# The electron mass operator at large $\chi$ and the Ritus–Narozhny parameter

## Statement

An electron of mass $m$ and energy $\varepsilon=\gamma m$ moves through a static field that exerts a transverse force $\mathbf F$. Units with $\hbar=c=1$ are used, $\alpha$ is the fine-structure constant, and the quantum parameter is

$$\chi=\frac{\varepsilon F}{m^3}.$$

The premises are the following.

- $\gamma\gg1$ and $F\ll m^2$. All particles move at small angles to a common direction, and the leading order in these angles is kept.
- The force is uniform over the region in which a photon is emitted and reabsorbed.
- The force is kept to all orders and the radiation field to order $\alpha$ (one loop). The electron spin is averaged.

The mass shift $\delta m^2$ is the on-shell value of the renormalised mass operator, normalised so that the energy shifts by $\delta\varepsilon=\delta m^2/2\varepsilon$. The state acquires the factor $e^{-i\,\delta\varepsilon\,t}$. Its probability therefore decays at the photon emission rate $w=-\operatorname{Im}\delta m^2/\varepsilon$, and $1/w$ is the radiative lifetime.

**Mass shift.** For $\chi\to\infty$,

$$\delta m^2\simeq C\,(1-i\sqrt3)\,\alpha m^2\chi^{2/3},\qquad C=\frac{14\,\Gamma(2/3)}{3^{17/6}},\tag{1}$$

where $\simeq$ means that the ratio of the two sides tends to one, and $C$ = 0.843.

**Ritus–Narozhny parameter.** The quantity $g=\alpha\chi^{2/3}$ measures the shift against $m^2$, and the dilated Compton time $\gamma/m$ against the lifetime:

$$\frac{|\delta m^2|}{m^2}\simeq2Cg,\qquad w\,\frac{\gamma}{m}\simeq\sqrt3\,Cg.\tag{2}$$

At $g=1$, that is at $\chi=\alpha^{-3/2}$ = 1604, the one-loop term exceeds the term $m^2$ that it corrects.

**Formation time.** A photon that takes half the energy is formed in the time $t_f=2\gamma/(m\chi^{2/3})$. The ratio of this time to the lifetime is $wt_f\simeq2\sqrt3\,C\alpha$, independent of $\chi$.

## Problem 1. The phase of the electron–photon state

The electron emits a photon that carries the fraction $x$ of its longitudinal momentum, and reabsorbs it after a time $t$. Let $\mathbf p$ be the total transverse momentum and $\mathbf k$ that of the photon, and put

$$\mathbf q=\mathbf k-x\mathbf p,\qquad \mu=x(1-x)\varepsilon.$$

Show that the intermediate state acquires, relative to the single electron, the factor $e^{-i\Phi}$ with

$$\Phi=\frac{1}{2\mu}\left[(q^2+x^2m^2)\,t+\frac{x^2F^2t^3}{12}\right],\tag{3}$$

where $\mathbf q$ is taken at the middle of the interval.

**Solution.** Longitudinal momentum is conserved, and to leading order it equals $\varepsilon$. Expanding each energy in the transverse momentum and the mass gives the excess kinetic energy of the pair:

$$\frac{k^2}{2x\varepsilon}+\frac{m^2+(\mathbf p-\mathbf k)^2}{2(1-x)\varepsilon}-\frac{m^2+p^2}{2\varepsilon}=\frac{q^2+x^2m^2}{2\mu}.$$

Let $\mathbf r_e$ and $\mathbf r_\gamma$ be the transverse positions of electron and photon. The centre $\mathbf R=x\mathbf r_\gamma+(1-x)\mathbf r_e$ is conjugate to $\mathbf p$, and the separation $\mathbf r=\mathbf r_\gamma-\mathbf r_e$ is conjugate to $\mathbf q$. The potential energy is

$$-\mathbf F\cdot\mathbf r_e=-\mathbf F\cdot\mathbf R+x\,\mathbf F\cdot\mathbf r.$$

The centre thus moves like the single electron and drops out of the relative phase. The internal Hamiltonian is

$$H=\frac{q^2+x^2m^2}{2\mu}+x\,\mathbf F\cdot\mathbf r.$$

Under $H$ a momentum eigenstate remains one, its momentum changes at the rate $-x\mathbf F$, and its phase is the time integral of the kinetic term. For $-t/2\le t'\le t/2$ the momentum is $\mathbf q-x\mathbf Ft'$. In the integral over $t'$ the term linear in $t'$ vanishes, and $\int t'^2dt'=t^3/12$ gives (3). The momenta at emission and at absorption are $\mathbf q_{1,2}=\mathbf q\pm x\mathbf Ft/2$, so that

$$\mathbf q_1\cdot\mathbf q_2=q^2-\tfrac14x^2F^2t^2.\tag{4}$$

## Problem 2. The two vertices

Let $V(\mathbf q)$ be the matrix element for emission. Show that the product of the two vertices, summed over the intermediate states in $dx\,d^2q$ and averaged over the initial spin, is

$$\sum V^\dagger(\mathbf q_2)V(\mathbf q_1)=\frac{\alpha}{8\pi^2\mu^2}\left[P\,\mathbf q_1\cdot\mathbf q_2+x^3m^2\right]dx\,d^2q,\qquad P=\frac{1+(1-x)^2}{x}.\tag{5}$$

**Solution.** Take the longitudinal unit vector $\mathbf n$ along the photon, whose direction the force does not change. Then $\mathbf p=-\mathbf q/x$, and the two real polarisation vectors $\mathbf e$ are transverse. The Dirac spinor is $\sqrt{\varepsilon+m}\,(\eta,\ \boldsymbol\sigma\cdot\boldsymbol\xi\,\eta)$, with a unit two-spinor $\eta$, the Pauli matrices $\boldsymbol\sigma$, and

$$\boldsymbol\xi=\left(1-\frac m\varepsilon\right)\mathbf n+\frac{\mathbf p}{\varepsilon}$$

to first order in $1/\varepsilon$. After emission $\varepsilon$ is replaced by $\varepsilon'=(1-x)\varepsilon$ and $\boldsymbol\xi$ by $\boldsymbol\xi'$. The component of the Dirac current along $\mathbf e$ is the matrix element, between the two-spinors, of

$$M=\sqrt{\varepsilon\varepsilon'}\left\{\mathbf e\cdot(\boldsymbol\xi+\boldsymbol\xi')+i\boldsymbol\sigma\cdot\left[\mathbf e\times(\boldsymbol\xi-\boldsymbol\xi')\right]\right\}=\frac{-(2-x)\,\mathbf e\cdot\mathbf q+ix\,\boldsymbol\sigma\cdot\left[\mathbf e\times(\mathbf q+xm\,\mathbf n)\right]}{x\sqrt{1-x}}.$$

The spin–orbit energy is of order $F/\varepsilon$. The premise $F\ll m^2$ removes it against $m^2/\varepsilon$, so the spin state is unchanged between the vertices. The spin average is half the trace:

$$\frac12\sum_{\mathbf e}\operatorname{tr}M^\dagger(\mathbf q_2)M(\mathbf q_1)=\frac{\left[(2-x)^2+x^2\right]\mathbf q_1\cdot\mathbf q_2+2x^4m^2}{x^2(1-x)}=\frac{2\left[P\,\mathbf q_1\cdot\mathbf q_2+x^3m^2\right]}{x(1-x)}.$$

This is multiplied by the squared charge $4\pi\alpha$ and by the photon phase space $\varepsilon\,dx\,d^2q/(2\pi)^3$, and divided by the normalisation $2\varepsilon\cdot2x\varepsilon\cdot2(1-x)\varepsilon$ of the three states. The result is (5).

## Problem 3. The mass shift at any $\chi$

Put $u=x/(1-x)$ and $z=(u/\chi)^{2/3}$, and define

$$f(z)=i\int_0^\infty e^{-izs-is^3/3}\,ds,\qquad h(z)=\int_0^\infty\frac{ds}{s}\,e^{-izs}\left(e^{-is^3/3}-1\right).$$

All time integrals run just below the real axis, which makes them converge at infinity. Show that

$$\delta m^2=\frac{\alpha m^2}{\pi}\int_0^1dx\left[h(z)+\frac{1+(1-x)^2}{1-x}\,\frac{f'(z)}{z}\right].\tag{6}$$

**Solution.** Second-order perturbation theory gives

$$\delta\varepsilon=-i\int_0^\infty dt\sum V^\dagger(\mathbf q_2)V(\mathbf q_1)\,e^{-i\Phi}-(\text{the same at }F=0),$$

where the sum now includes the integrals over $x$ and $\mathbf q$. The subtraction is the mass renormalisation: it makes $m$ the physical mass in the absence of the field. In the high-energy (light-front) form of perturbation theory used here, the remaining self-energy terms of order $\alpha$ are instantaneous and independent of $F$, and they cancel in the subtraction.

By (3), (4) and (5) the integrals over $\mathbf q$ are Gaussian:

$$\int d^2q\;e^{-iq^2t/2\mu}=\frac{2\pi\mu}{it},\qquad\int d^2q\;q^2e^{-iq^2t/2\mu}=\frac{2\pi\mu}{it}\,\frac{2\mu}{it}.$$

Before the subtraction, $\delta m^2=2\varepsilon\,\delta\varepsilon$ is therefore

$$-\frac{\alpha}{2\pi}\int_0^1\frac{dx}{x(1-x)}\int_0^\infty\frac{dt}{t}\left[P\left(\frac{2\mu}{it}-\frac{x^2F^2t^2}{4}\right)+x^3m^2\right]e^{-i\Phi_0},$$

with $\Phi_0$ the phase (3) at $q=0$. Write $t=t_fs$ and choose $t_f$ so that the cubic term of the phase is $s^3/3$:

$$t_f=2\left(\frac{\varepsilon}{uF^2}\right)^{1/3}=\frac{2\gamma}{m\,\chi^{2/3}u^{1/3}}.\tag{7}$$

Then $\Phi_0=zs+s^3/3$, and both $2\mu/t_f$ and $x^2F^2t_f^2/4$ equal $x^2m^2/z$. The subtraction removes the terms that survive without the cubic phase and without the term in $F^2t^2$. With $D(s)=e^{-izs}(e^{-is^3/3}-1)$ and $f'(z)=\int_0^\infty s\,e^{-izs-is^3/3}ds$, what remains is

$$\delta m^2=-\frac{\alpha m^2}{2\pi}\int_0^1\frac{x\,dx}{1-x}\left[\frac Pz\,(K-f')+x\,h\right],\qquad K=\int_0^\infty\frac{D\,ds}{is^2}.$$

Since $D$ vanishes as $s^3$ at the origin, $K$ and $h$ converge there. An integration by parts has no boundary term and gives

$$K=\int_0^\infty\frac{ds}{is}\,\frac{dD}{ds}=-zh-f'.$$

The square bracket becomes $-2Pf'/z-(P-x)h$. The identities $xP=1+(1-x)^2$ and $x(P-x)=2(1-x)$ turn the integral into (6).

## Problem 4. The limit of large $\chi$

Derive (1) from (6).

**Solution.** For $z>0$ the exponentials decay in the sector between the real axis and the ray $s=v\,e^{-i\pi/6}$, $v>0$. By Cauchy's theorem the path can be turned onto that ray:

$$f'(z)=e^{-i\pi/3}\int_0^\infty v\,e^{-v^3/3}\exp\!\left(-zv\,e^{i\pi/3}\right)dv,$$

$$h(z)=-\int_0^\infty\frac{dv}{v}\left(1-e^{-v^3/3}\right)\exp\!\left(-zv\,e^{i\pi/3}\right).$$

The last factor of each integrand has the modulus $e^{-zv/2}$. Hence $h\to0$ for $z\to\infty$, and $|f'(z)|\le|f'(0)|$, where

$$f'(0)=e^{-i\pi/3}\,3^{-1/3}\,\Gamma(2/3).$$

To bound $h$, replace $1-e^{-v^3/3}$ by $v^3/3$ for $v<1$ and by 1 for $v>1$:

$$|h(z)|\le\frac19+\int_1^\infty e^{-zv/2}\,\frac{dv}{v}\le\frac19+\ln\left(1+\frac2z\right).$$

For $\chi\ge1$ the logarithm is at most $\tfrac23\ln\chi+\ln(1+2u^{-2/3})$, which is integrable over $x$. The first term of (6) thus grows no faster than $\ln\chi$.

The integral of the second term is

$$\chi^{2/3}\int_0^1x^{-2/3}\left[(1-x)^{-1/3}+(1-x)^{5/3}\right]f'(z)\,dx.$$

At fixed $x$, $z$ tends to zero as $\chi\to\infty$. The weight is integrable and $f'$ is bounded, so by dominated convergence $f'(z)$ can be replaced by $f'(0)$. The weight integrates to two beta functions:

$$B\!\left(\tfrac13,\tfrac23\right)+B\!\left(\tfrac13,\tfrac83\right)=\frac{2\pi}{\sqrt3}\left(1+\frac59\right)=\frac{28\pi}{9\sqrt3}.$$

Therefore

$$\delta m^2\simeq\frac{28\,\Gamma(2/3)}{3^{17/6}}\,e^{-i\pi/3}\,\alpha m^2\chi^{2/3},$$

and $e^{-i\pi/3}=(1-i\sqrt3)/2$ gives (1). The real part is positive, and the imaginary part is negative, as decay requires.

## Problem 5. The emission rate

Show that at any $\chi$

$$w=-\frac{\alpha m^2}{\varepsilon}\int_0^\infty dz\;x\left[\operatorname{Ai}(z)+\frac32\,\frac{1+(1-x)^2}{z^2}\operatorname{Ai}'(z)\right],\qquad x=\frac{\chi z^{3/2}}{1+\chi z^{3/2}},\tag{8}$$

where $\operatorname{Ai}$ is the Airy function. Compare this rate with its asymptote.

**Solution.** The integral representation of the Airy function gives $\operatorname{Im}f=\pi\operatorname{Ai}$. Differentiating the definition of $h$ gives $h'=1/z-f$, so that $\operatorname{Im}h'=-\pi\operatorname{Ai}$. The product $xh$ vanishes at both ends of the range by the bounds of Problem 4. An integration by parts then yields

$$\int_0^1\operatorname{Im}h\;dx=\pi\int_0^\infty x\operatorname{Ai}(z)\,dz.$$

In the second term of (6) substitute $dx=3x(1-x)\,dz/2z$. With $w=-\operatorname{Im}\delta m^2/\varepsilon$ the two terms give (8).

By (1) the rate tends at large $\chi$ to

$$w_\infty=\sqrt3\,C\,\frac{\alpha m^2\chi^{2/3}}{\varepsilon},\tag{9}$$

with $\sqrt3\,C$ = 1.46. Numerical integration of (8) gives $w/w_\infty$ = 0.902 at $\chi$ = 10, 0.975 at $\chi$ = 100, and 0.994 at $\chi$ = 1000.

## Problem 6. The parameter $g$ and the time scales

Prove (2), find where the one-loop term reaches the size of $m^2$, and compare the formation time with the lifetime.

**Solution.** Since $|1-i\sqrt3|=2$, equation (1) gives $|\delta m^2|/m^2\simeq2Cg$. Multiplying (9) by $\gamma/m=\varepsilon/m^2$ gives the second relation of (2).

In the squared mass $m^2+\delta m^2$ at large $\chi$, the ratio of the first-order term to the zeroth-order term is thus set by $g$ and not by $\alpha$. The shift is a small correction for $g\ll1$. The modulus of the leading term (1) equals $m^2$ at

$$\chi=(2C\alpha)^{-3/2},$$

which is 732. At $g=1$, where $\chi$ = 1604, the full rate (8) gives $-\operatorname{Im}\delta m^2/m^2$ = 1.45. The imaginary part alone then exceeds $m^2$, and the expansion of the squared mass in powers of $\alpha$ no longer begins with decreasing terms. Equivalently, the lifetime $1/(\gamma w)$ in the electron's rest frame is then shorter than the Compton time $1/m$.

The leading term came from $f'(z)$ at small $z$. On the turned path this integral is cut off by $e^{-v^3/3}$ at $v$ of order one. The time between emission and reabsorption is therefore of order $t_f$, and (7) is the formation time for $z\lesssim1$. From (7) and (9),

$$w_\infty t_f=2\sqrt3\,C\,\alpha\,u^{-1/3}.\tag{10}$$

For $x=1/2$, that is $u=1$, this is 0.0213.

The factor $\chi^{2/3}$ cancels in (10) because neither time contains the mass. Indeed $m^2\chi^{2/3}=(\varepsilon F)^{2/3}$, so that $t_f$ and $1/w_\infty$ are both proportional to $(\varepsilon/F^2)^{1/3}$. The parameter $g$ arises in the comparison with a scale that does contain the mass: the time $\gamma/m$ is $\chi^{2/3}/2$ times the formation time at $u=1$.

## Problem 7. Multi-TeV electrons along a tungsten axis

Model an atomic row of tungsten as a smooth string with one nucleus of charge number $Z$ = 74 per length $d$. At the distance $\rho$ from the string the electron has the potential energy

$$U(\rho)=-V_0\ln\left(1+\frac{a^2}{\rho^2+b^2}\right),\qquad V_0=\frac{Z\alpha}{d}.$$

For $b\ll\rho\ll a$ this gives the force $2Z\alpha/(d\rho)$ of a line charge. The form of $U$ is assumed, as are the spacing $d$ = 0.3 nm, the screening length $a$ = 0.02 nm and the smoothing length $b$ = 0.007 nm. All results below are those of this model.

An electron enters parallel to the string at the distance $\rho_m$ at which the force is largest.  Find the local values of $\chi$, $g$, the mass shift and the time scales there for energies from 2 to 20 TeV. Check the premises, and find the energy at which $g=1$.

**Solution.** The force points towards the string and has the magnitude

$$F(\rho)=\frac{dU}{d\rho}=\frac{2V_0a^2\rho}{(\rho^2+b^2)(\rho^2+a^2+b^2)}.$$

With $S=a^2+2b^2$, the condition $dF/d\rho=0$ reads $3\rho^4+S\rho^2-b^2(a^2+b^2)=0$. Its positive root is

$$\rho_m^2=\frac{\sqrt{S^2+12b^2(a^2+b^2)}-S}{6}.$$

The model gives $V_0$ = 355 eV, $\rho_m$ = 0.00602 nm and $F(\rho_m)$ = 41.4 keV/nm.

In the table, $2Cg$ is the leading term of $|\delta m^2|/m^2$. The leading term of $\delta m^2/m^2$ has the real part $Cg$ and the imaginary part $-\sqrt3\,Cg$. The local rate $w$ is computed from (8), and $t_f$ from (7) at $x=1/2$. Times are given as path lengths.

| $\varepsilon$ (TeV) | $\chi$ | $g$ | $2Cg$ | $w/w_\infty$ | $t_f$ (nm) | $1/w$ (µm) |
|---|---|---|---|---|---|---|
| 2 | 122 | 0.180 | 0.303 | 0.978 | 123 | 5.88 |
| 5 | 306 | 0.331 | 0.559 | 0.988 | 166 | 7.91 |
| 10 | 612 | 0.526 | 0.887 | 0.992 | 210 | 9.92 |
| 20 | 1223 | 0.835 | 1.41 | 0.995 | 264 | 12.5 |

The premises are checked at $x=1/2$ and $\varepsilon$ = 2 TeV.

- The ratio $F/m^2$ is 3.1 × 10⁻⁵, whatever the energy.
- During $t_f$ the intermediate electron, of energy $\varepsilon/2$, turns through the angle $2Ft_f/\varepsilon$ = 5.1 × 10⁻⁶ rad.
- In the same time it is displaced by $\ell=Ft_f^2/\varepsilon=4(\varepsilon F)^{-1/3}$. The Gaussian integral of Problem 3 corresponds to a transverse size $\sqrt{t_f/2\mu}=\ell/2$ of the pair. The ratio of $\ell$ to the distance $\rho_m$ on which the force varies is 0.052.
- The formation time spans 410 atomic spacings, over which the smooth string averages.

The angle falls as $\varepsilon^{-2/3}$, the displacement falls as $\varepsilon^{-1/3}$, and $t_f$ grows as $\varepsilon^{1/3}$. These conditions therefore hold at the higher energies as well.

Setting $\chi=\alpha^{-3/2}$ gives the energy at which $g=1$:

$$\varepsilon_*=\frac{m^3}{\alpha^{3/2}F(\rho_m)}.$$

For the model string $\varepsilon_*$ = 26.2 TeV, and the leading term of $|\delta m^2|$ reaches $m^2$ at $(2C)^{-3/2}\varepsilon_*$ = 12.0 TeV. Between 2 and 20 TeV this term grows from 0.303 to 1.41 times $m^2$, while the ratio of formation time to lifetime moves from 0.0208 to 0.0212.

The leading term of $|\delta m^2|$ is compared with $m^2$ in the figure, which shows their ratio $2Cg$ against the distance $\rho$ from the model string for the four energies of the table. Each curve follows $[\varepsilon F(\rho)]^{2/3}$ and peaks at $\rho_m$ = 0.00602 nm. Up to 10 TeV the term stays below $m^2$ at every distance shown, while at 20 TeV it exceeds $m^2$ in a ring around the string that contains $\rho_m$.

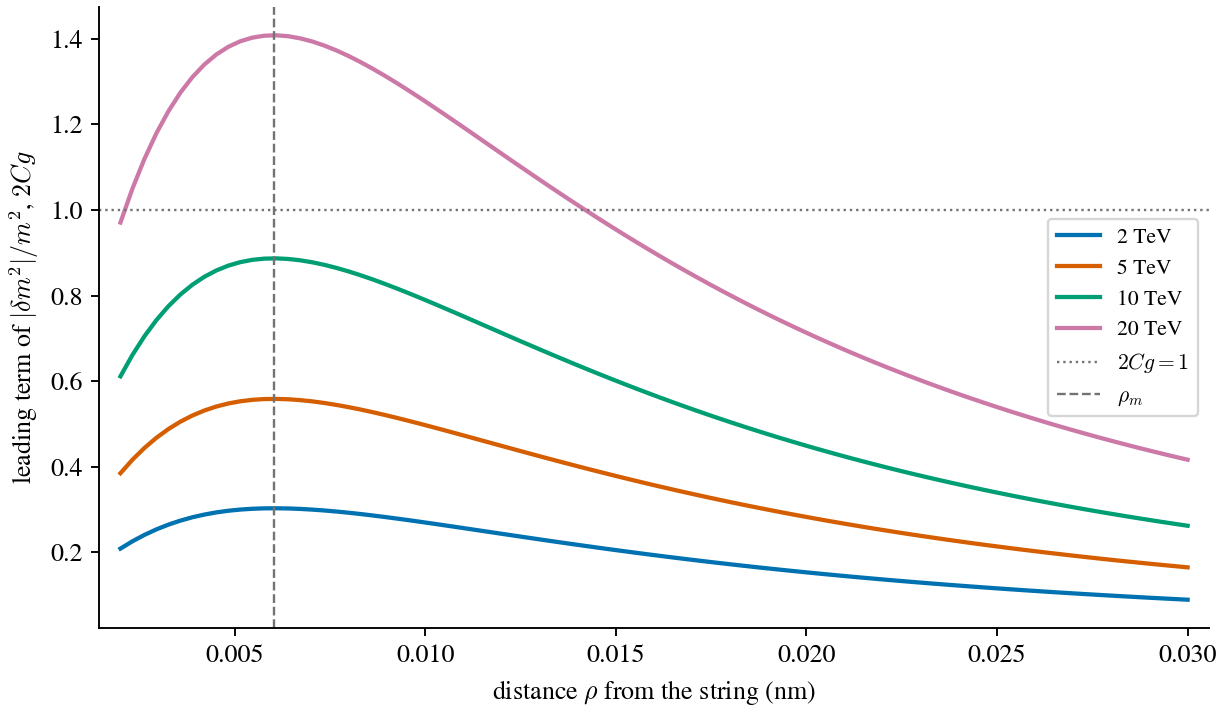

